# Current crowding beside one open branch in a square power mesh

Take an infinite square mesh with resistance $R$ per branch, in which every branch along one axis carries the current $i$ and the other branches carry none. When one of the current-carrying branches opens, the voltage across it rises from $iR$ to $2iR$. The two nearest parallel branches then each carry $4i/\pi$, an increase of 27.3 percent and the largest current in the mesh. If electromigration life varies with current density as $j^{-n}$ at fixed temperature and damage accumulates linearly, the remaining life of either of these two branches is multiplied by $(\pi/4)^n$, provided no further branch opens before it fails.

## 1. Premises and conventions

Nodes are labelled by integer pairs $(x,y)$, with distances counted in units of the mesh pitch. The node potential is $V(x,y)$. An *$x$-branch* joins $(x,y)$ to $(x+1,y)$, and a *$y$-branch* joins $(x,y)$ to $(x,y+1)$. Their currents $I_x(x,y)$ and $I_y(x,y)$ are conventional currents, counted positive towards increasing $x$ and increasing $y$.

The electrical results rest on four premises.

1. **Uniform mesh.** The mesh is infinite. Every intact branch has the same ohmic resistance $R$ and the same cross-section $A$, and the nodes are ideal junctions.
2. **Distant feeds.** The currents are steady, and no current enters or leaves the mesh at any node at finite distance. This is the meaning given here to "far from bumps".
3. **Uniform initial flow.** Before the failure every $x$-branch carries $i>0$ and every $y$-branch carries nothing.
4. **One open branch.** After the failure the branch between $a=(0,0)$ and $b=(1,0)$ conducts no current, and all other branches keep their resistance. The distant supply is unchanged, in the sense that the change in potential tends to zero at infinity.

The lifetime results need two more.

5. **Power-law life.** A branch carrying a constant current $I$ has the life $\tau=Cj^{-n}$, where $j=\lvert I\rvert/A$ is its own current density and $n>0$. This is Black's law at fixed temperature, with the Arrhenius factor absorbed in $C$. The constant $C$ may differ from branch to branch, but the failure changes neither $C$ nor the temperature.
6. **Linear damage accumulation.** In a time $dt$ a branch uses up the fraction $dt/\tau(j)$ of its life, and it fails when these fractions add up to one.

By Ohm's law the currents in intact branches are

$$
I_x(x,y)=\frac{V(x,y)-V(x+1,y)}{R},\qquad
I_y(x,y)=\frac{V(x,y)-V(x,y+1)}{R}. \tag{1}
$$

For any function $f$ on the nodes, define the linear operator $L$ by

$$
Lf(x,y)=4f(x,y)-f(x+1,y)-f(x-1,y)-f(x,y+1)-f(x,y-1). \tag{2}
$$

By Eq. (1), $LV/R$ is the net current that leaves a node through its four branches in the intact mesh. Kirchhoff's current law for that mesh therefore reads $LV=0$. The initial state of premise 3 is

$$
V_0(x,y)=-iRx, \tag{3}
$$

where the zero of potential is placed at $a$. It satisfies $LV_0=0$ because it is linear in $x$.

## 2. The solution is unique

**Lemma.** On the intact mesh or on the damaged one, let $f$ equal, at every node, the mean of its values at the nodes joined to that node by a conducting branch. If $f$ also tends to zero at infinity, then $f=0$ everywhere.

*Proof.* Suppose that $f$ is positive somewhere. Since it tends to zero at infinity, it attains a positive maximum at some node. The value there is a mean of neighbouring values, none of which exceeds it, so all of those neighbours share the maximum. Repeating the argument spreads the maximum to every node that can be reached along conducting branches.

Both meshes are connected: in the damaged one, $a$ is still joined to $b$ through $(0,1)$ and $(1,1)$. Hence $f$ is a positive constant, which contradicts its decay. The same argument applied to $-f$ excludes negative values, and the lemma follows.

The difference between two potentials that satisfy premises 1 to 4 obeys Kirchhoff's law on the damaged mesh, which is the mean-value condition of the lemma. It also tends to zero at infinity, so it vanishes. It is therefore enough to construct one solution.

## 3. Replacing the gap by a source and a sink

Let $U=V(a)-V(b)$ be the voltage across the gap. At every node other than $a$ and $b$, all four branches conduct and $LV=0$ still holds.

At $a$, the sum $LV(a)$ contains the term $V(a)-V(b)=U$, which belongs to the missing branch. Kirchhoff's law for the three remaining branches is thus $LV(a)-U=0$. At $b$, the corresponding term is $V(b)-V(a)=-U$, and the law reads $LV(b)+U=0$. With Kronecker deltas, all of these conditions combine into

$$
LV=U\sigma,\qquad \sigma(x,y)=(\delta_{x,0}-\delta_{x,1})\,\delta_{y,0}. \tag{4}
$$

Equation (4) describes an *intact* mesh into which the current $U/R$ is injected at $a$ and from which it is withdrawn at $b$. The branch $ab$ of that mesh carries the same current $U/R$, so the source and the branch together deliver nothing to the other branches, just as an open branch does.

Now let $\phi$ be the dimensionless solution of

$$
L\phi=\sigma,\qquad \phi\to0\ \text{at infinity}. \tag{5}
$$

By linearity, Eq. (4) and the condition at infinity are satisfied by

$$
V=V_0+U\phi. \tag{6}
$$

The number $U$ is fixed by requiring that Eq. (6) reproduce the gap voltage. Subtracting its value at $b$ from its value at $a$ gives

$$
U=iR+\gamma U,\qquad \gamma=\phi(a)-\phi(b). \tag{7}
$$

A current $J$ passed from $a$ to $b$ through the otherwise unloaded intact mesh produces the potential $JR\phi$. Thus $\gamma R$ is the resistance between two adjacent nodes of the intact mesh.

## 4. Solving for the source and sink

### Modes that have sources in one row

The source $\sigma$ is odd under reflection in the line $x=1/2$ and is confined to the row $y=0$. We therefore build $\phi$ from the functions

$$
f_k(x,y)=\sin\!\big[(x-\tfrac12)k\big]\,e^{-\lambda\lvert y\rvert},\qquad 0<k\le\pi,
$$

with a decay constant $\lambda>0$ that depends on $k$. By the addition theorem for the sine, the two neighbours along $x$ contribute $f_k(x+1,y)+f_k(x-1,y)=2\cos k\,f_k(x,y)$.

For $y\ne0$ the two neighbours along $y$ contribute $2\cosh\lambda\,f_k(x,y)$. Hence $Lf_k=(4-2\cos k-2\cosh\lambda)f_k$ off the central row, and this vanishes if

$$
\cosh\lambda=2-\cos k. \tag{8}
$$

For $y=0$ both neighbours along $y$ are smaller by the factor $e^{-\lambda}$. The prefactor becomes $4-2\cos k-2e^{-\lambda}$, which by Eq. (8) equals $2\cosh\lambda-2e^{-\lambda}=2\sinh\lambda$. At every node, then,

$$
Lf_k=2\sinh\lambda\,\sin\!\big[(x-\tfrac12)k\big]\,\delta_{y,0}. \tag{9}
$$

Introduce the abbreviations

$$
s=\sin\frac k2,\qquad q=\sqrt{1+s^2},\qquad w=\frac sq .
$$

Since $\cosh\lambda=1+2\sinh^2(\lambda/2)$ and $2-\cos k=1+2s^2$, Eq. (8) says that $\sinh(\lambda/2)=s$ and $\cosh(\lambda/2)=q$. It follows that

$$
\sinh\lambda=2sq,\qquad e^{\pm\lambda}=(q\pm s)^2=1+2s^2\pm2sq. \tag{10}
$$

### Superposing the modes

For integer $x$, the integral of $\cos kx$ from $0$ to $\pi$ equals $\pi\delta_{x,0}$. Applying this twice and turning the difference of cosines into a product gives

$$
\delta_{x,0}-\delta_{x,1}
=\frac1\pi\int_0^\pi\big[\cos kx-\cos k(x-1)\big]\,dk
=-\frac2\pi\int_0^\pi s\,\sin\!\big[(x-\tfrac12)k\big]\,dk. \tag{11}
$$

Comparison with Eq. (9) shows that the mode $f_k$ must enter with the weight $-(2/\pi)\,s/(2\sinh\lambda)$. By Eq. (10) this weight is $-1/(2\pi q)$, so

$$
\phi(x,y)=-\frac1{2\pi}\int_0^\pi\frac{\sin\!\big[(x-\tfrac12)k\big]\,e^{-\lambda\lvert y\rvert}}{q}\,dk. \tag{12}
$$

The integrand is bounded, and $L$ is a finite sum that may be taken inside the integral. Equation (12) therefore satisfies $L\phi=\sigma$.

To check the decay, note that $\lvert\phi\rvert$ is at most $(2\pi)^{-1}\int_0^\pi e^{-\lambda\lvert y\rvert}dk$. This bound does not depend on $x$, and it tends to zero for large $\lvert y\rvert$ by dominated convergence. Within each of the finitely many rows where the bound exceeds a chosen tolerance, $\phi$ tends to zero for large $\lvert x\rvert$ by the Riemann–Lebesgue lemma. Both conditions of Eq. (5) are met.

## 5. The gap voltage doubles

At $a$ and $b$ the sine in Eq. (12) equals $-s$ and $+s$ respectively. Hence $\phi(b)=-\phi(a)$ and

$$
\gamma=\frac1\pi\int_0^\pi w\,dk .
$$

Substitute $v=\cos(k/2)$, for which $s\,dk=-2\,dv$ and $q=\sqrt{2-v^2}$. As $k$ runs from $0$ to $\pi$, $v$ runs from $1$ to $0$, and

$$
\int_0^\pi w\,dk=2\int_0^1\frac{dv}{\sqrt{2-v^2}}=2\arcsin\frac1{\sqrt2}=\frac\pi2. \tag{13}
$$

Thus $\gamma=1/2$, and Eq. (7) becomes $U=iR+U/2$. Its solution is

$$
\boxed{U=2iR.} \tag{14}
$$

The equivalent source of Section 3 accordingly has the strength $U/R=2i$.

## 6. The nearest parallel branches carry $4i/\pi$

Insert $V=V_0+2iR\,\phi$ into Eq. (1). Every intact $x$-branch carries

$$
I_x(x,y)=i\,[1+c(x,y)],\qquad c(x,y)=2\,[\phi(x,y)-\phi(x+1,y)], \tag{15}
$$

so $c$ is the fractional change of its current. The identity $\sin[(x+\tfrac12)k]-\sin[(x-\tfrac12)k]=2s\cos kx$ turns Eq. (12) into

$$
c(x,y)=\frac2\pi\int_0^\pi w\,\cos kx\;e^{-\lambda\lvert y\rvert}\,dk. \tag{16}
$$

At the position of the open branch, $c(0,0)=1$ expresses the doubled voltage, while the current there is zero by premise 4.

The nearest parallel branches are those with $x=0$ and $y=\pm1$. For them, Eq. (10) gives

$$
w\,e^{-\lambda}=\frac{s\,(1+2s^2)}{q}-2s^2 .
$$

The second term is simple to integrate, because $2s^2=1-\cos k$ has the integral $\pi$ over the interval. In the first term, the substitution $v=\cos(k/2)$ gives $1+2s^2=3-2v^2$. Besides Eq. (13) we then need

$$
\int_0^1\frac{v^2\,dv}{\sqrt{2-v^2}}
=\left[\arcsin\frac v{\sqrt2}-\frac v2\sqrt{2-v^2}\right]_0^1=\frac\pi4-\frac12 .
$$

The first term therefore integrates to

$$
2\int_0^1\frac{3-2v^2}{\sqrt{2-v^2}}\,dv
=2\left[\frac{3\pi}4-2\left(\frac\pi4-\frac12\right)\right]=\frac\pi2+2 .
$$

Combining the two terms yields

$$
c(0,\pm1)=\frac2\pi\left(\frac\pi2+2-\pi\right)=\frac4\pi-1, \tag{17}
$$

and Eq. (15) gives the current

$$
\boxed{I_x(0,\pm1)=\frac4\pi\,i.} \tag{18}
$$

The ratio $4/\pi$ is independent of $R$, of the pitch and of the size of $i$.

## 7. No other branch carries as much

The remaining branches fall into three classes.

**The $x$-branches outside the damaged row.** In Eq. (16), $w$ and $\lambda$ are positive for $k>0$, and $\lvert\cos kx\rvert\le1$. For $\lvert y\rvert\ge1$ this implies

$$
\lvert c(x,y)\rvert\le c(0,y)\le c(0,1). \tag{19}
$$

The first inequality is strict for $x\ne0$, and the second is strict for $\lvert y\rvert>1$. Every other branch of this class thus carries less than $4i/\pi$.

**The $x$-branches in the damaged row.** Apply $L$ to the definition of $c$ in Eq. (15) and use $L\phi=\sigma$:

$$
Lc=2\,(2\delta_{x,0}-\delta_{x,1}-\delta_{x,-1})\,\delta_{y,0}.
$$

The operator $L$ is unchanged when $x$ and $y$ are exchanged. Adding the exchanged equation to this one gives the right-hand side $2L(\delta_{x,0}\delta_{y,0})$, as Eq. (2) shows. The function $c(x,y)+c(y,x)-2\delta_{x,0}\delta_{y,0}$ is therefore annihilated by $L$ and decays at infinity. By the lemma it vanishes, so

$$
c(x,y)=-c(y,x)\qquad\text{for }(x,y)\ne(0,0). \tag{20}
$$

In particular $c(x,0)=-c(0,x)$ for $x\ne0$. By Eqs. (17) and (19) this lies between $1-4/\pi$ and zero, so every intact branch of the damaged row carries a positive current smaller than $i$.

**The $y$-branches.** For $y\ge0$, Eqs. (1) and (12) give

$$
I_y(x,y)=-\frac i\pi\int_0^\pi\frac{\sin\!\big[(x-\tfrac12)k\big]\,e^{-\lambda y}\,(1-e^{-\lambda})}{q}\,dk. \tag{21}
$$

The integrand has magnitude less than one, so $\lvert I_y\rvert<i$. The same bound holds below the damaged row, because $V$ is even in $y$.

The two branches of Eq. (18) are therefore the most heavily loaded in the mesh.

## 8. Where the displaced current goes

By Eqs. (17) and (20), the branch that feeds node $a$ from the left carries

$$
I_x(-1,0)=\left(2-\frac4\pi\right)i. \tag{22}
$$

This current must leave $a$ through its two $y$-branches, which share it equally by the reflection symmetry in $y$. Each of them carries

$$
I_y(0,0)=\left(1-\frac2\pi\right)i \tag{23}
$$

away from $a$. Since $\phi$ is odd about $x=1/2$, equal currents return to $b$ through its two $y$-branches and leave through the branch on its right.

Next, add up the extra currents in all the parallel branches that cross the line $x=1/2$. The terms are positive, so the sum may be taken inside the integral of Eq. (16), where it is the geometric series $\sum_{y\ge1}e^{-\lambda y}=1/(e^\lambda-1)$. Equation (10) gives $e^\lambda-1=2s(q+s)$, and $(q+s)(q-s)=1$. Hence $w/(e^\lambda-1)=(1-w)/2$, and with Eq. (13)

$$
\sum_{y\ne0}c(0,y)=\frac2\pi\int_0^\pi(1-w)\,dk=1. \tag{24}
$$

The parallel branches together take up the whole current $i$ that the open branch has lost. The nearest two take the fraction $2(4/\pi-1)$, or 54.6 percent, and the more distant ones share the rest.

The distance $d$ from the open branch, in pitches, sets how much a current changes, as the plot of $I_x/i$ shows for the parallel branches at $(0,\pm d)$ and the in-line branches at $(\pm d,0)$; the curves join the points by evaluating $c(0,d)$ from Eq. (16) between the integers. Each parallel branch gains exactly what the in-line branch at the same distance loses, in agreement with Eq. (20). The crowding is local: the excess falls from 27.3 percent at $d=1$ to 9.3 percent at $d=2$ and 4.0 percent at $d=3$.

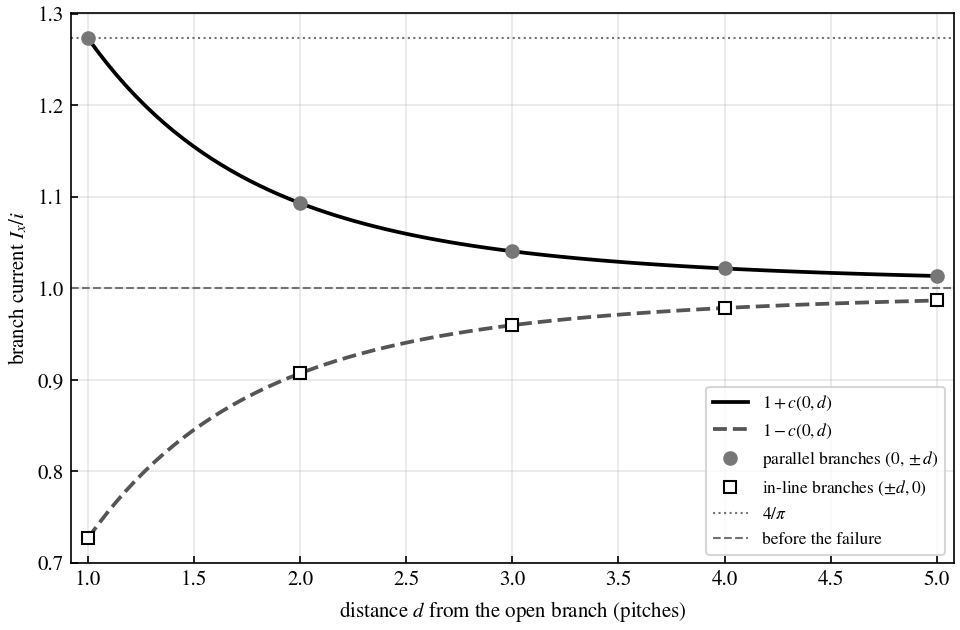

## 9. Electromigration life

Consider one of the two nearest parallel branches. Let $\tau_0=Cj_0^{-n}$ be its life at the original current density $j_0=i/A$. Its cross-section is unchanged, so Eq. (18) raises its current density to $j_1=4j_0/\pi$. By premise 5, its life $\tau_1$ at this density obeys

$$
\boxed{\frac{\tau_1}{\tau_0}=\left(\frac{j_0}{j_1}\right)^{n}=\left(\frac\pi4\right)^{n}.} \tag{25}
$$

Suppose that the gap opens at a time $t_1<\tau_0$ and that no further branch opens before the one under consideration fails, at the time $t_f$. By premise 6,

$$
\frac{t_1}{\tau_0}+\frac{t_f-t_1}{\tau_1}=1 .
$$

Solving for $t_f$ and using Eq. (25) gives

$$
t_f=t_1+\left(\frac\pi4\right)^{n}(\tau_0-t_1). \tag{26}
$$

The factor $(\pi/4)^n$ thus multiplies the life that *remains* when the gap opens. For a branch that is open from the start, $t_1=0$, it multiplies the whole life of the neighbour.

Section 7 also gives a sizing rule. All branches stay at or below a chosen current density $j_{\max}$ after one $x$-branch opens if and only if

$$
\frac iA\le\frac\pi4\,j_{\max}. \tag{27}
$$

Enlarging every cross-section by the factor $4/\pi$ at fixed $i$ keeps the mesh uniform and leaves Eq. (18) unchanged. It therefore brings the peak current density after the failure back to the original $j_0$.

## 10. Numerical illustration: a dense top-metal mesh

We model a dense copper top-metal mesh far from bumps by treating each branch as a uniform bar one pitch long. All the parameters below are assumed, so the results are those of the model.

| Parameter | Assumed value |
|---|---|
| Pitch $p$ | 10 µm |
| Line width $W$ | 2 µm |
| Line thickness $H$ | 1 µm |
| Resistivity $\rho$ at the operating temperature | 2.0 × 10⁻⁸ Ω m |
| Current $i$ per $x$-branch | 20 mA |
| Current-density exponent $n$ | 2 |
| Opening time as a fraction $t_1/\tau_0$ | 0.5 |

The cross-section is $A=WH$, and the branch resistance $R=\rho p/A$ is 0.100 Ω. Before the failure the current density $j_0$ is 10 mA/µm², and each $x$-branch drops 2 mV. After the failure, Eq. (14) puts 4 mV across the gap.

The currents around the gap follow from Eqs. (15), (16), (18), (22) and (23), with the integral of Eq. (16) evaluated numerically for the second and third parallel branches. The last column is $(i/\lvert I\rvert)^n$, the life at the new current in units of the life of an undisturbed $x$-branch with the same $C$.

| Branches | $\lvert I\rvert/i$ | Current (mA) | $j$ (mA/µm²) | Relative life |
|---|---|---|---|---|
| Nearest parallel, $y=\pm1$ | 1.273 | 25.5 | 12.7 | 0.617 |
| Second parallel, $y=\pm2$ | 1.093 | 21.9 | 10.9 | 0.837 |
| Third parallel, $y=\pm3$ | 1.040 | 20.8 | 10.4 | 0.924 |
| The two in line with the gap and touching it | 0.727 | 14.5 | 7.27 | 1.89 |
| The four $y$-branches at $a$ and $b$ | 0.363 | 7.27 | 3.63 | 7.57 |

Provided no further branch opens before it fails, a nearest parallel branch loses 38.3 percent of its remaining life. With the assumed opening time, Eq. (26) places its failure at 0.808 times $\tau_0$. Widening all lines from 2 µm to 2.55 µm at the same thickness holds the peak current density at 10 mA/µm² with one branch open and the same current $i$.